## Appendix: Delay bounds in a two-branch RC tree

### Statement and conventions

An RC tree is a tree of positive resistors whose root is an ideal voltage source. Positive capacitors $C_k$ connect some of its nodes to ground. All voltages are measured in units of the step height. Every capacitor is uncharged before $t=0$, when the source jumps from 0 to 1. The output $e$ is one of the capacitor nodes, and $v_e(t)$ is its voltage.

Let $R_{ke}$ be the resistance of the part shared by the paths from the root to $k$ and from the root to $e$. Thus $R_{kk}$ is the full path resistance to $k$. Define

$$T_P=\sum_k R_{kk}C_k,\qquad T_D=\sum_k R_{ke}C_k,\qquad T_R=\frac{1}{R_{ee}}\sum_k R_{ke}^2C_k .$$

The Rubinstein-Penfield-Horowitz bounds state that the time $t$ at which $v_e$ reaches a fraction $v$, with $0<v<1$, obeys

$$T_D-T_P(1-v)\;\le\; t\;\le\;\frac{T_D}{1-v}-T_R. \tag{1}$$

The sum $T_P$ is common to all outputs, while $T_D$ and $T_R$ depend on $e$.

### A net with two loads

Consider a model metal signal net that forks into two unequal branches. The driver is represented by a linear resistor, and the driver and shared trunk together have resistance $2r$. Branch 1 has resistance $7r$, and branch 2 has resistance $4r$. Each branch ends in a capacitor $C$, and the fork carries none. Two state variables therefore remain.

The assumed parameters are $r=$ 200 Ω and $C=$ 10 fF. They set the time unit $\theta=rC=$ 2 ps. The resistance ratios $2:7:4$ are also assumed; they make one decay time twice the other, which permits a closed-form crossing time.

The path resistances are $R_{11}=9r$, $R_{22}=6r$ and $R_{12}=2r$. Let $w_k=1-v_k$ denote the remaining voltage deficit. The current $C\dot v_j$ into load $j$ flows along the path from the root to $j$, so the voltage drops give

$$\begin{pmatrix}w_1\\w_2\end{pmatrix}
=-\theta\begin{pmatrix}9&2\\2&6\end{pmatrix}
\begin{pmatrix}\dot w_1\\\dot w_2\end{pmatrix},
\qquad w_1(0)=w_2(0)=1. \tag{2}$$

The matrix has eigenvalue 10 with eigenvector $(2,1)$ and eigenvalue 5 with eigenvector $(1,-2)$. The decay times are therefore $10\theta$ and $5\theta$. The initial vector decomposes as

$$(1,1)=\tfrac35(2,1)-\tfrac15(1,-2).$$

With $x=e^{-t/(10\theta)}$, the second mode decays as $x^2$, and the solution is

$$w_1=\tfrac65x-\tfrac15x^2,\qquad w_2=\tfrac35x+\tfrac25x^2. \tag{3}$$

Since $w_1-w_2=\tfrac35x(1-x)>0$ for $t>0$, output 1 lags output 2 throughout the transition.

### Crossing times in closed form

Write $\eta=1-v$. Setting each deficit in (3) equal to $\eta$ gives the quadratic equations

$$x^2-6x+5\eta=0,\qquad 2x^2+3x-5\eta=0$$

for outputs 1 and 2. The roots between 0 and 1 are

$$x_1=3-\sqrt{9-5\eta},\qquad x_2=\frac{\sqrt{9+40\eta}-3}{4},$$

and the crossing times follow as

$$t_e=10\theta\ln\frac1{x_e}. \tag{4}$$

At $v=$ 0.9, output 1 crosses after 49.4 ps and output 2 after 37.8 ps.

### Comparison with the bounds

The definitions give $T_P=15\theta$ for both outputs. The other two constants are

$$T_{D1}=11\theta,\quad T_{R1}=\tfrac{85}{9}\theta,\qquad
T_{D2}=8\theta,\quad T_{R2}=\tfrac{20}{3}\theta .$$

Inserting them in (1) yields

$$11-15\eta\le\frac{t_1}{\theta}\le\frac{11}{\eta}-\frac{85}{9},\qquad
8-15\eta\le\frac{t_2}{\theta}\le\frac8\eta-\frac{20}{3}.$$

For $v=$ 0.9 the values, in ps, are:

| Quantity | Output 1 | Output 2 |
|---|---:|---:|
| $T_P$ | 30 | 30 |
| $T_D$ | 22 | 16 |
| $T_R$ | 18.9 | 13.3 |
| Lower bound | 19 | 13 |
| Crossing time from (4) | 49.4 | 37.8 |
| Upper bound | 201 | 147 |

Both crossing times lie inside their intervals. The intervals overlap, so the bounds by themselves do not determine which output crosses last. The solution (3) does.

### What makes up the gaps

Define the area still to be swept out by the deficit,

$$S_e(t)=\int_t^\infty w_e(t')\,dt'.$$

Integrating (2) from $t$ to infinity gives $S_1=\theta(9w_1+2w_2)$ and $S_2=\theta(2w_1+6w_2)$. In particular, $S_e(0)=T_D$, so

$$\int_0^t w_e\,dt'=T_D-S_e(t).$$

At the crossing time, where $w_e=\eta$, this identity splits the distance to each bound into two terms:

$$t-(T_D-T_P\eta)=\int_0^t v_e\,dt'+\bigl[T_P\eta-S_e(t)\bigr], \tag{5}$$

$$\frac{T_D}{\eta}-T_R-t=\frac1\eta\int_0^t(w_e-\eta)\,dt'+\frac{S_e(t)-T_R\eta}{\eta}. \tag{6}$$

The first term on each right-hand side is an area term. It arises from replacing the deficit between 0 and $t$ by a constant: by 1 for the lower bound and by its final value $\eta$ for the upper bound. The second is a tree term, which arises from comparing the deficits at different nodes.

For the two-load net, the tree terms follow from

$$T_Pw_1-S_1=\theta(6w_1-2w_2)=\theta(6x-2x^2),$$

$$T_Pw_2-S_2=\theta(9w_2-2w_1)=\theta(3x+4x^2),$$

$$S_1-T_{R1}w_1=\tfrac29\theta(3x+4x^2),\qquad
S_2-T_{R2}w_2=\tfrac13\theta(6x-2x^2).$$

All four are positive for $0<x\le1$. The same combinations appear when (2) is inverted:

$$50\,\theta\dot v_1=6w_1-2w_2,\qquad 50\,\theta\dot v_2=9w_2-2w_1.$$

Thus both charging currents are positive and both outputs rise monotonically. The area terms in (5) and (6) are then positive too, which proves (1) for this net at every $v$ between 0 and 1.

The area terms follow from the elementary integrals

$$\int_0^t w_1\,dt'=\theta(11-12x+x^2),\qquad
\int_0^t w_2\,dt'=\theta(8-6x-2x^2).$$

At $v=$ 0.9 the contributions, in ps, are:

| Contribution | Output 1 | Output 2 |
|---|---:|---:|
| Lower gap, area term | 29.4 | 23.7 |
| Lower gap, tree term | 0.986 | 1.09 |
| Upper gap, area term | 150 | 103 |
| Upper gap, tree term | 1.25 | 5.75 |

In each gap the area term is more than ten times the tree term. The width of the intervals in this example therefore comes mainly from the constant replacements for the deficit, rather than from the comparison between branches.

A single resistor $R$ charging a single capacitor $C$ isolates this effect. There $T_P=T_D=T_R=RC$, so both tree terms vanish, and (1) becomes

$$v\le\ln\frac1{1-v}\le\frac v{1-v}.$$

At $v=$ 0.9 the three members are 0.9, 2.30 and 9. The interval has width $RC\,v^2/(1-v)$ even without a branch.

### The same argument for a general tree

The proof for a general tree follows the same steps. The first is that all capacitor currents are nonnegative. Eliminate the nodes without capacitors by star-mesh transformations, which keep all conductances nonnegative. With $g_k$ the conductance from node $k$ to the source and $g_{kl}$ that between nodes $k$ and $l$, Kirchhoff's current law reads

$$C_k\dot v_k=g_k(1-v_k)+\sum_{l\ne k}g_{kl}(v_l-v_k).$$

Differentiation for $t>0$ gives a linear system for $u_k=\dot v_k$ whose matrix has nonnegative off-diagonal elements. Its initial values $u_k(0^+)=g_k/C_k$ are nonnegative. Adding a sufficiently large multiple of the identity makes the whole matrix nonnegative and multiplies the solution by a positive exponential. The power series of the matrix exponential then shows that $u_k\ge0$ at all later times.

The voltage drops along the tree give $w_k=\sum_jR_{kj}C_j\dot v_j$. The matrix $R_{kj}$ is positive definite, because its quadratic form in the capacitor currents is the power dissipated in the resistors. All deficits therefore decay to zero. Each $v_e$ is a constant plus a finite sum of exponentials and rises from 0 to 1 without decreasing, so it reaches each $v$ once. Integrating the voltage-drop relation gives

$$S_e=\sum_kR_{ke}C_kw_k,\qquad S_e(0)=T_D.$$

The second step compares two deficits. The resistances $R_{ke}$ and $R_{kj}$ both belong to initial segments of the path to $k$. The shorter segment also lies on the paths to $e$ and $j$, so its resistance is at most $R_{ej}$. The longer has resistance at most $R_{kk}$. Hence $R_{ke}R_{kj}\le R_{kk}R_{ej}$. Multiplying by the nonnegative current $C_j\dot v_j$ and summing over $j$ gives

$$R_{ke}w_k\le R_{kk}w_e,\qquad R_{ke}w_e\le R_{ee}w_k,$$

where the second relation follows by exchanging $k$ and $e$. Inserting both in $S_e$ yields

$$T_Rw_e\le S_e\le T_Pw_e. \tag{7}$$

The tree terms in (5) and (6) are therefore nonnegative. Since $v_e$ is nonnegative and nondecreasing, so are the area terms. This proves (1) under the stated premises.

### Retaining the decay of the area

The constant replacements can be avoided by using $\dot S_e=-w_e$. Relation (7) then gives

$$-\frac{S_e}{T_R}\le\dot S_e\le-\frac{S_e}{T_P},
\qquad T_De^{-t/T_R}\le S_e\le T_De^{-t/T_P}.$$

Applying (7) once more at the crossing time, where $w_e=\eta$, gives

$$T_R\ln\frac{T_D}{T_P\eta}\le t\le T_P\ln\frac{T_D}{T_R\eta}. \tag{8}$$

For $v=$ 0.9, output 1 is confined between 37.6 and 73.7 ps, and output 2 between 22.3 and 74.5 ps. At this threshold all four limits are tighter than those from (1), and they use the same three time constants.

Retaining the decay of the area changes the limits as the figure shows for output 1, where the bounds (1) and (8) and the exact crossing time (4) are plotted against the threshold $v$ at fixed $r=$ 200 Ω and $C=$ 10 fF. Toward high thresholds the limits from (8) stay much closer to the exact curve, and the upper bound from (1) rises most steeply. At the low end of the plotted range the order reverses, and the limits from (1) are slightly tighter.

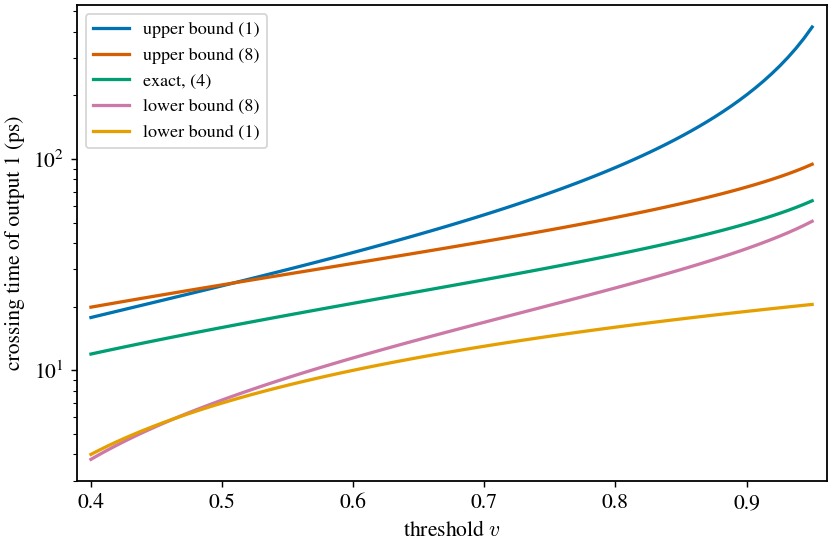

